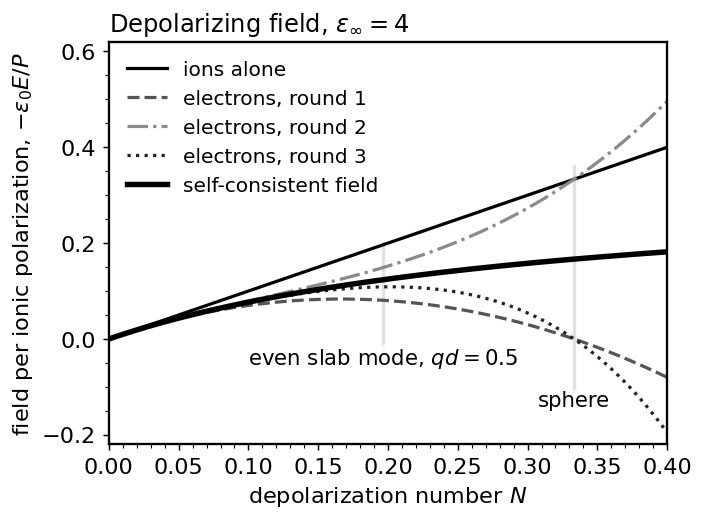

When the ions of a polar crystal shift, they produce a polarization $P$ and a field $E$ that opposes it. The number $N$, set by the shape of the body and of the mode, fixes how strong this field is. The height in the figure is $F=-\varepsilon_0E/P$, calculated electrostatically for a model crystal in vacuum.

The thin straight line counts the ions alone: $F=N$. But the field also polarizes the electrons, which for $\epsilon_\infty=4$ cancels a part $3F$ of the ionic polarization. Each further round puts the previous field into

$$F_{\text{new}}=N(1-3F_{\text{old}}).$$

Read along the left grey line (a wave in a slab) and at the right edge, to about $\pm0.01$:

| Curve | Slab, $N\approx0.20$ | Edge, $N=0.40$ |
|---|---:|---:|
| ions alone | 0.20 | 0.40 |
| round 1 | 0.08 | −0.08 |
| round 2 | 0.15 | 0.50 |
| round 3 | 0.11 | −0.20 |
| self-consistent | 0.12 | 0.18 |

Now subtract neighbouring rows, from the ions to round 3. In the slab, the steps are −0.12, +0.07, −0.04: each is about 0.6 times the one before, with the sign reversed. At the edge they are −0.48, +0.58, −0.70, growing by a factor of about 1.2. Both factors are $3N$, as the formula demands: a change in the old field returns multiplied by $-3N$.

The steps neither shrink nor grow when $3N=1$. That is the sphere. Follow its grey line: the four thin curves pass through only two points, and further rounds would jump between them forever. The thick curve runs exactly midway.

It is the field that reproduces itself, $F=N(1-3F)$, so

$$F=\frac{N}{1+3N}.$$

This stays smooth right across the sphere's line. The runaway on the right therefore belongs to the correction in rounds, not to the crystal: its electrons and field satisfy both conditions at once.